# Kinetic balance for geminals and the small-small component

## 1. Premises and conventions

- Hartree atomic units: lengths in $a_0$, $c=1/\alpha$. Clamped point nucleus of charge $Z$, two electrons.
- $\mathbf p_k=-i\nabla_k$; $\boldsymbol\sigma_k$ are the Pauli matrices of electron $k$; $\mathbf r=\mathbf r_1-\mathbf r_2$, $r_{12}=|\mathbf r|$, $\mathbf n=\mathbf r/r_{12}$, $g=1/r_{12}$.
- Hamiltonian: unprojected Dirac–Coulomb, with the rest energy $2c^2$ of the pair subtracted. Per electron
$$h=\begin{pmatrix}V & c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p & V-2c^2\end{pmatrix},\qquad V=-Z/r .$$
- $\Psi$ has the components $\Psi_{LL},\Psi_{LS},\Psi_{SL},\Psi_{SS}$. The first letter (large or small) belongs to electron 1, the second to electron 2. Each component is a function of both spins.
- Direct perturbation theory: at fixed positions with $r_1,r_2,r_{12}>0$, the components are formal series in $\alpha$,
$$\Psi_{LL}=\Psi_0+O(\alpha^2),\quad \Psi_{LS}=\alpha A+O(\alpha^3),\quad \Psi_{SL}=\alpha A'+O(\alpha^3),\quad \Psi_{SS}=\alpha^2B+O(\alpha^4),$$
and $E=E_0+O(\alpha^2)$.
- Singlet: $\Psi_0=\Phi(\mathbf r_1,\mathbf r_2)\,S$, with $S$ the normalised singlet spin function and $\Phi$ symmetric under exchange.

Write $U=V_1+V_2+g$. The four rows of $(h_1+h_2+g-E)\Psi=0$ are

$$(U-E)\Psi_{LL}+c\,\boldsymbol\sigma_1\cdot\mathbf p_1\Psi_{SL}+c\,\boldsymbol\sigma_2\cdot\mathbf p_2\Psi_{LS}=0 \quad\text{(LL)}$$
$$(U-2c^2-E)\Psi_{LS}+c\,\boldsymbol\sigma_1\cdot\mathbf p_1\Psi_{SS}+c\,\boldsymbol\sigma_2\cdot\mathbf p_2\Psi_{LL}=0 \quad\text{(LS)}$$
$$(U-2c^2-E)\Psi_{SL}+c\,\boldsymbol\sigma_1\cdot\mathbf p_1\Psi_{LL}+c\,\boldsymbol\sigma_2\cdot\mathbf p_2\Psi_{SS}=0 \quad\text{(SL)}$$
$$(U-4c^2-E)\Psi_{SS}+c\,\boldsymbol\sigma_1\cdot\mathbf p_1\Psi_{LS}+c\,\boldsymbol\sigma_2\cdot\mathbf p_2\Psi_{SL}=0 \quad\text{(SS)}$$

## 2. Leading order in $\alpha$

**Rows LS and SL.** Insert the series. The terms of order $\alpha^{-1}$ are
$$-2A+\boldsymbol\sigma_2\cdot\mathbf p_2\Psi_0=0,\qquad -2A'+\boldsymbol\sigma_1\cdot\mathbf p_1\Psi_0=0 .$$
The terms with $U-E$ and with $\Psi_{SS}$ start at order $\alpha$ and drop out here.

**Row SS.** The terms of order $\alpha^0$ are
$$-4B+\boldsymbol\sigma_1\cdot\mathbf p_1A+\boldsymbol\sigma_2\cdot\mathbf p_2A'=0 .$$
Operators of different electrons commute, so the last two terms are equal. Each is $\tfrac12(\boldsymbol\sigma_1\cdot\mathbf p_1)(\boldsymbol\sigma_2\cdot\mathbf p_2)\Psi_0$.

**Result**, to leading order:
$$\boxed{\Psi_{LS}=\frac{\boldsymbol\sigma_2\cdot\mathbf p_2}{2c}\Psi_{LL},\quad \Psi_{SL}=\frac{\boldsymbol\sigma_1\cdot\mathbf p_1}{2c}\Psi_{LL},\quad \Psi_{SS}=\frac{(\boldsymbol\sigma_1\cdot\mathbf p_1)(\boldsymbol\sigma_2\cdot\mathbf p_2)}{4c^2}\Psi_{LL}}$$

**Row LL.** At order $\alpha^0$, with $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$,
$$\left(\tfrac12p_1^2+\tfrac12p_2^2+U-E_0\right)\Psi_0=0 .$$
This is the Schrödinger equation. The kinetic energy arises from $\boldsymbol\sigma\cdot\mathbf p$ acting twice on the whole of $\Psi_0$.

## 3. Consequence for a geminal basis

Let the LL space contain $\Gamma=f(r_{12})\,\varphi\,S$, with $\varphi(\mathbf r_1,\mathbf r_2)$ smooth near $r_{12}=0$ away from the nucleus, $f(0)=1$ and $f'(0)=\tfrac12$. The boxed relations require the partners
$$\boldsymbol\sigma_2\cdot\mathbf p_2\,\Gamma,\qquad \boldsymbol\sigma_1\cdot\mathbf p_1\,\Gamma,\qquad (\boldsymbol\sigma_1\cdot\mathbf p_1)(\boldsymbol\sigma_2\cdot\mathbf p_2)\,\Gamma$$
in the LS, SL and SS spaces. The product rule gives
$$\boldsymbol\sigma_2\cdot\mathbf p_2(f\varphi)=f\,\boldsymbol\sigma_2\cdot\mathbf p_2\varphi+\varphi\,\boldsymbol\sigma_2\cdot(\mathbf p_2f).$$

Suppose the second term is left out, so that $\mathbf p$ acts on $\varphi$ alone. Row LL then lacks
$$\tfrac12\boldsymbol\sigma_2\cdot\mathbf p_2\left[\varphi\,\boldsymbol\sigma_2\cdot(\mathbf p_2f)\right]=\tfrac12\varphi\,(p_2^2f)+\text{bounded terms}.$$
Here $(\boldsymbol\sigma_2\cdot\mathbf p_2)(\boldsymbol\sigma_2\cdot\mathbf p_2f)=p_2^2f$ was used, and
$$p_2^2f=-\left(f''+\frac{2f'}{r_{12}}\right)=-\frac1{r_{12}}+\text{bounded}.$$
Each electron thus loses $-\varphi/(2r_{12})$. Together they lose $-\varphi/r_{12}$, the term that cancels the repulsion $g\varphi$ at coalescence. Without it, row LL keeps an uncancelled $1/r_{12}$. Hence $\mathbf p$ must act on $f(r_{12})$ too.

## 4. The singlet cusp

Near a point with $r_{12}=0$ away from the nucleus, the regularity theorem for Coulombic wave functions gives
$$\Phi=u+r_{12}\,v,\qquad u,v\ \text{real analytic in }\mathbf r\text{ and }\mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2).$$
Let $u\neq0$ at the coalescence point. With $\mathbf p=-i\nabla_{\mathbf r}$ and $\mathbf P=-i\nabla_{\mathbf R}$,
$$\mathbf p_1=\mathbf p+\tfrac12\mathbf P,\quad \mathbf p_2=-\mathbf p+\tfrac12\mathbf P,\quad \tfrac12(p_1^2+p_2^2)=p^2+\tfrac14P^2 .$$

Collect the terms in $1/r_{12}$ of the Schrödinger equation:

- kinetic: $-\nabla_{\mathbf r}^2(r_{12}v)=-2v/r_{12}+$ bounded, since $\nabla_{\mathbf r}^2r_{12}=2/r_{12}$;
- potential: $g\Phi=u/r_{12}+v$.

Their sum must be bounded, so $v=u/2$ at $r_{12}=0$. This is Kato's condition $\Phi=u\,(1+r_{12}/2)$ plus terms from the smooth variation of $u$ and $v$.

## 5. The small-small component at coalescence

**Derivatives.** From $\nabla_1r_{12}=\mathbf n$ and $\nabla_2r_{12}=-\mathbf n$,
$$\partial_{1i}\partial_{2j}\,r_{12}=-\frac{\delta_{ij}-n_in_j}{r_{12}} .$$
In $\partial_{1i}\partial_{2j}(r_{12}v)$, every term with a derivative on $v$ is bounded. So
$$\partial_{1i}\partial_{2j}\Phi=-\frac{u}{2r_{12}}(\delta_{ij}-n_in_j)+\text{bounded}.$$

**Spin.** Zero total spin means $(\boldsymbol\sigma_1+\boldsymbol\sigma_2)S=0$, hence
$$\sigma_{1i}\sigma_{2j}S=-\sigma_{1i}\sigma_{1j}S=-\Big(\delta_{ij}+i\sum_k\epsilon_{ijk}\sigma_{1k}\Big)S .$$
Contraction with a symmetric tensor removes the $\epsilon$ term and leaves minus the trace. The trace of $\delta_{ij}-n_in_j$ is 2.

**Assembly.** Two momenta give $(-i)^2=-1$:
$$(\boldsymbol\sigma_1\cdot\mathbf p_1)(\boldsymbol\sigma_2\cdot\mathbf p_2)\Phi S=-\sum_{ij}(\partial_{1i}\partial_{2j}\Phi)\,\sigma_{1i}\sigma_{2j}S$$
$$=\frac{u}{2r_{12}}\sum_{ij}(\delta_{ij}-n_in_j)\,\sigma_{1i}\sigma_{2j}S+\text{bounded}=-\frac{u}{r_{12}}S+\text{bounded}.$$

Since $\Phi-u$ is of order $r_{12}$, $u$ may be replaced by $\Phi$:
$$\boxed{\Psi_{SS}=-\frac{\alpha^2}{4r_{12}}\,\Phi\,S+\text{bounded}}$$
This is the small-$r_{12}$ form of the leading-order coefficient: $\alpha\to0$ first, then $r_{12}\to0$.

**Pure correlation factor.** For any smooth radial $f(r_{12})$, $r_{12}>0$, the same contraction gives
$$(\boldsymbol\sigma_1\cdot\mathbf p_1)(\boldsymbol\sigma_2\cdot\mathbf p_2)fS=-\left(f''+\frac{2f'}{r_{12}}\right)S .$$
For a Slater-type factor $f=1+(1-e^{-br_{12}})/(2b)$ the right side is $-e^{-br_{12}}(1/r_{12}-b/2)S$. The singularity is again $-1/r_{12}$, whatever $b>0$.

**Integrals.** The norm density of $\Psi_{SS}$ goes as $r_{12}^{-2}$ and is integrable in three dimensions. The repulsion within the SS block is not. Per unit volume of $\mathbf R$, the shell $a<r_{12}<d$ contributes to leading order
$$\left(\frac{\alpha^2u}{4}\right)^2\int_a^d\frac{4\pi r^2}{r^3}\,dr=4\pi\left(\frac{\alpha^2u}{4}\right)^2\ln\frac da ,$$
which grows without bound as $a\to0$. The matrix element of $g$ over such SS functions diverges logarithmically.

## 6. Where the expansion fails

Take a local pair model: constant external potential, zero pair momentum, and $\varepsilon$ the energy minus that potential. Then $\mathbf p_1=\mathbf p$ and $\mathbf p_2=-\mathbf p$. Set, with radial functions $F,G,\chi$ of $r_{12}$,
$$\Psi_{LL}=FS,\qquad \Psi_{SS}=GS,\qquad \Psi_{LS}=\Psi_{SL}=\boldsymbol\sigma_1\cdot\mathbf p\,\chi S .$$

Two reductions follow from $\boldsymbol\sigma_2S=-\boldsymbol\sigma_1S$:

- $\boldsymbol\sigma_2\cdot\mathbf p_2FS=-\boldsymbol\sigma_2\cdot\mathbf pFS=\boldsymbol\sigma_1\cdot\mathbf pFS$, and likewise for $G$;
- $\boldsymbol\sigma_2\cdot\mathbf p_2\,\boldsymbol\sigma_1\cdot\mathbf p\,\chi S=p^2\chi S=\boldsymbol\sigma_1\cdot\mathbf p_1\,\boldsymbol\sigma_1\cdot\mathbf p\,\chi S$.

The four rows become, without approximation,
$$(g-\varepsilon)F+2c\,p^2\chi=0,$$
$$(g-2c^2-\varepsilon)\chi'+c(F+G)'=0\quad\text{(from LS and from SL)},$$
$$(g-4c^2-\varepsilon)G+2c\,p^2\chi=0 .$$
Subtract the third from the first. The derivatives cancel:
$$(g-\varepsilon)F=(g-\varepsilon-4c^2)G .$$
With $x=\tfrac14\alpha^2(1/r_{12}-\varepsilon)$, wherever $F\neq0$,
$$\boxed{\frac GF=-\frac{x}{1-x}}$$

- For $|x|<1$ this is $-(x+x^2+\dots)$. The first term is $-\alpha^2/(4r_{12})+\alpha^2\varepsilon/4$, in agreement with Section 5.
- For $|x|\ge1$ the series in powers of $\alpha^2$ diverges. On approach to coalescence this begins at $x=1$, that is at
$$r_*=\frac{\alpha^2}{4+\alpha^2\varepsilon},$$
which is $\alpha^2/4$ for $\varepsilon=0$.
- For $r_{12}\to0$, $x\to\infty$ and $G/F\to+1$. The ratio is finite there and has the opposite sign to the leading term.

So in this model the expansion fails at $r_{12}$ of order $\alpha^2$, and the $1/r_{12}$ singularity belongs to the expansion, not to the ratio of the components.

**Check.** Put $g=0$ and give each electron momentum of magnitude $k$ and kinetic energy $e$, with $e(2c^2+e)=c^2k^2$. The product of free Dirac spinors has $G/F=c^2k^2/(2c^2+e)^2=e/(2c^2+e)$. The boxed ratio with $\varepsilon=2e$ gives the same.

## 7. Illustration: two-electron Zn$^{28+}$

The nuclear charge is $Z=$ 30. The assumed model function is
$$\Phi=e^{-Z(r_1+r_2)}\left(1+\tfrac12r_{12}\right).$$
The numbers below belong to this function at leading order in $\alpha$.

**Singlet part.** From Section 5, $\langle S|\sigma_{1i}\sigma_{2j}|S\rangle=-\delta_{ij}$, because $\langle S|\boldsymbol\sigma_1|S\rangle=0$. The singlet part of $\Psi_{SS}$ is therefore $\tfrac14\alpha^2\,\nabla_1\cdot\nabla_2\Phi$. With $\mathbf n_k=\mathbf r_k/r_k$, its ratio to $\Phi$ is
$$q=\frac{\alpha^2}4\left[Z^2\,\mathbf n_1\cdot\mathbf n_2+\frac{\tfrac12Z\,\mathbf n\cdot(\mathbf n_1-\mathbf n_2)-1/r_{12}}{1+r_{12}/2}\right].$$
The first term has both momenta on the exponentials. The others have at least one on the correlation factor.

**Geometry.** Put both electrons at $r_1=r_2=1/Z$ and write $r_{12}=t/Z^2$. Then
$$\mathbf n_1\cdot\mathbf n_2=1-\tfrac12Z^2r_{12}^2=1-\frac{t^2}{2Z^2},\qquad \mathbf n\cdot(\mathbf n_1-\mathbf n_2)=Zr_{12}=\frac tZ,$$
$$q=\frac{\alpha^2Z^2}4\left[1-\frac{t^2}{2Z^2}+\frac{t/(2Z^2)-1/t}{1+t/(2Z^2)}\right].$$
Let $q_0$ be the value when $\mathbf p$ does not act on the correlation factor, $q_0=\tfrac14\alpha^2Z^2\left[1-t^2/(2Z^2)\right]$.

| $t$ | $r_{12}/a_0$ | $q$ | $q_0$ | $\alpha^2/(4r_{12})$ |
|---|---|---|---|---|
| 4 | 0.00444 | 0.00891 | 0.0119 | 0.00300 |
| 0.25 | 2.78 × 10⁻⁴ | −0.0359 | 0.0120 | 0.0479 |
| 0.1 | 1.11 × 10⁻⁴ | −0.108 | 0.0120 | 0.120 |

The singlet part changes sign at $r_{12}=$ 0.00111 $a_0$, within one part in a thousand of $1/Z^2$. Inside this radius the cusp term prevails: in the last two rows $q$ is negative while $q_0$ is positive. 

Letting $\mathbf p$ act on the correlation factor as well turns $q_0$ into $q$; both are plotted against $r_{12}$ at leading order in $\alpha$, with $Z=$ 30 and $r_1=r_2=1/Z$ held fixed, together with the cusp term of Section 5. Towards coalescence $q$ passes through zero and follows the cusp term down, while $q_0$ stays positive and almost constant.

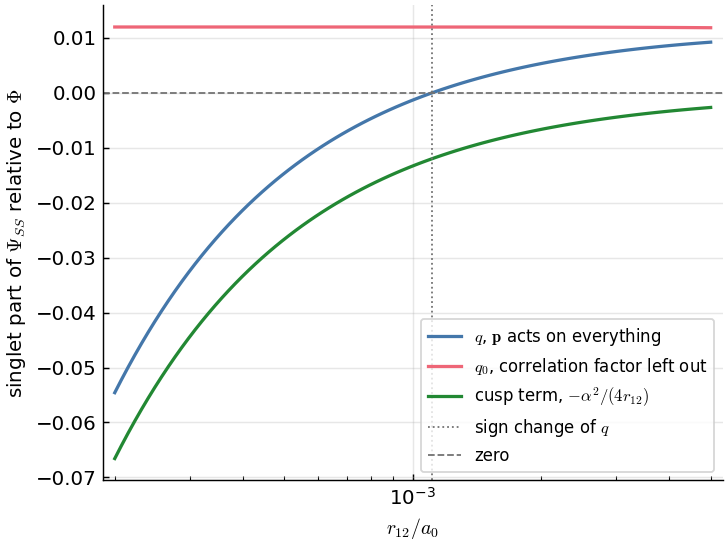

The pair model of Section 6 with $\varepsilon=0$ puts the failure of the expansion at $r_*=\alpha^2/4=$ 1.33 × 10⁻⁵ $a_0$. The sign change lies at 83.4 times this radius.